# From electron angles to term energies in p³

Hi Tevita,

The number you need is 1.2 eV: in our model atom, that is how far the total repulsion energy falls when the pair density at 90° rises by 0.1 between one p³ term and another. Take your angular reading at 90°, not near 55°.

The pair density $g(\omega)$ says how often two electrons are found at an angle $\omega$ as seen from the nucleus, relative to a uniform distribution. You get it by collecting positions; the spacing of the terms comes from spectral lines. Panel (d) joins the two.

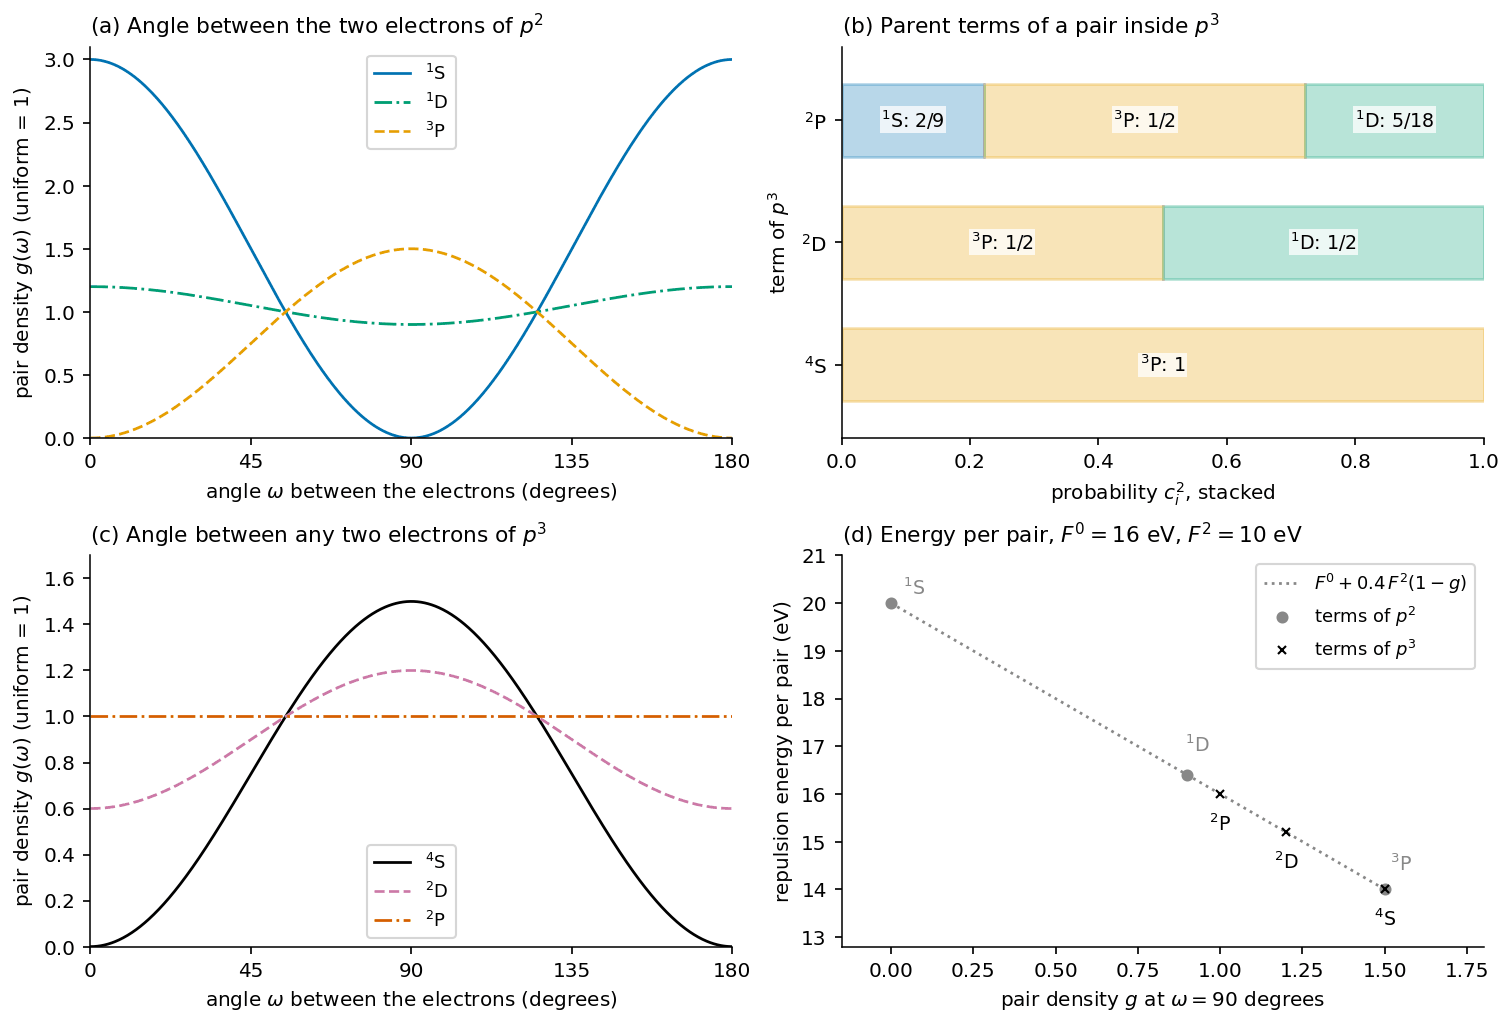

Follow the dotted line from end to end: it drops 6 eV while $g$ rises by 1.5, so 4 eV per unit of $g$. That is for one pair. Three electrons form three equivalent pairs, which makes 12 eV per unit for the atom.

You can test this with panel (c). Read the peaks of the black and pink curves, and multiply their difference by 12 eV. You should get three times the vertical step between the ⁴S and ²D crosses in (d).

One angle is enough because these are p electrons: their $g(\omega)$ can only be 1 plus a multiple of $(3\cos^2\omega-1)/2$, so one height fixes the whole curve. With one radial function shared by all three electrons, that multiple also fixes the differences in repulsion between terms. In a d shell, $g(\omega)$ can have a second, independent angular part, and one reading wouldn't do. The choice of angle still matters: near 55° and 125° all the curves in (c) meet, so a reading there can't tell the terms apart.

The flat ²P line is worth a look too. Panel (b) shows that its pairs are a mixture of three p² terms, none of which is flat in (a). In the mixture their angular preferences cancel exactly, and so do their energy shifts: ²P lies at the energy of uniformly distributed angles.

For a real atom, the 12 eV has to be rescaled. It is $1.2\,F^2$, where $F^2$ is the integral that sets the strength of the angle-dependent repulsion, and 10 eV is only a model value. The spectrum can supply the scale: divide the measured ²D–⁴S interval by the peak difference you read in (c).

Before you do that, compare the two measured intervals, ²P–²D and ²D–⁴S. Their ratio should equal the ratio of the corresponding steps in height at 90° in (c), whatever $F^2$ is. If it doesn't, don't use the conversion: the model leaves out spin–orbit coupling and mixing with other configurations, and either can move the terms.

Best,
Nomvula